# Reading clock rates from relaxation curves

When a glass-forming liquid ages after a temperature jump, its structure sets the pace of its own relaxation. The figure shows a model relaxing at 187 K, with a chosen strength of this feedback. $R$ is the remaining fraction of the structural offset in a property such as capacitance, and $g$ is the relaxation clock's rate relative to equilibrium at the final temperature. You can obtain the ratio of two clock rates from waiting times in (b) or from colours in (a).

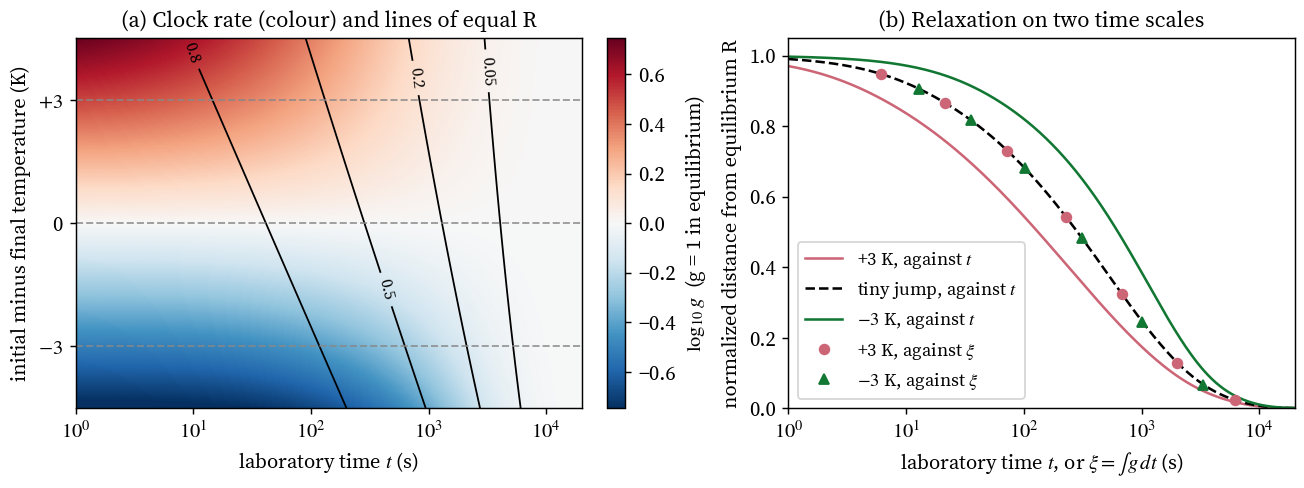

**1. Check that the curves can be compared.** In (b), circles and triangles fall on the same dashed line. Equal $R$ therefore means equal material time $\xi$, and a given drop in $R$ costs both samples the same $\Delta\xi$. Since $dt=d\xi/g$, the slower clock needs more laboratory time for it.

**2. Time the same drop twice.** Follow the solid salmon curve from $R=0.6$ to $0.4$: roughly 70 s to 240 s, a wait of 170 s. Now read the two times on the solid green curve, subtract them, and divide by 170 s. Subtract seconds, not distances on the logarithmic axis.

**3. Read the colours.** In (a), find where the 0.5 contour crosses the dashed lines at $+3$ and $-3$ K. The colours there give $\log_{10}g\approx+0.25$ and $-0.25$, so the clock rates differ by a factor of $10^{0.5}\approx3.2$. Your ratio from step 2 should be close to this.

**4. Keep rate and elapsed time apart.** The same two crossings lie at about 130 s and 630 s, a ratio of nearly 5. This exceeds the rate ratio because the contour records the whole history, including the early period when the clocks differed more.

The model assumes one shared clock with $\ln g\propto\Delta T\,R$, where $\Delta T$ is the initial minus final temperature, so the agreement here is built in. With measured curves, repeat step 2 in narrow windows at several $R$, and include unequal jumps, because even terms in $\ln g$ cancel in a $\pm3$ K pair. Each time, the logarithm of the waiting-time ratio should be the same multiple of the difference between the two capacitance offsets.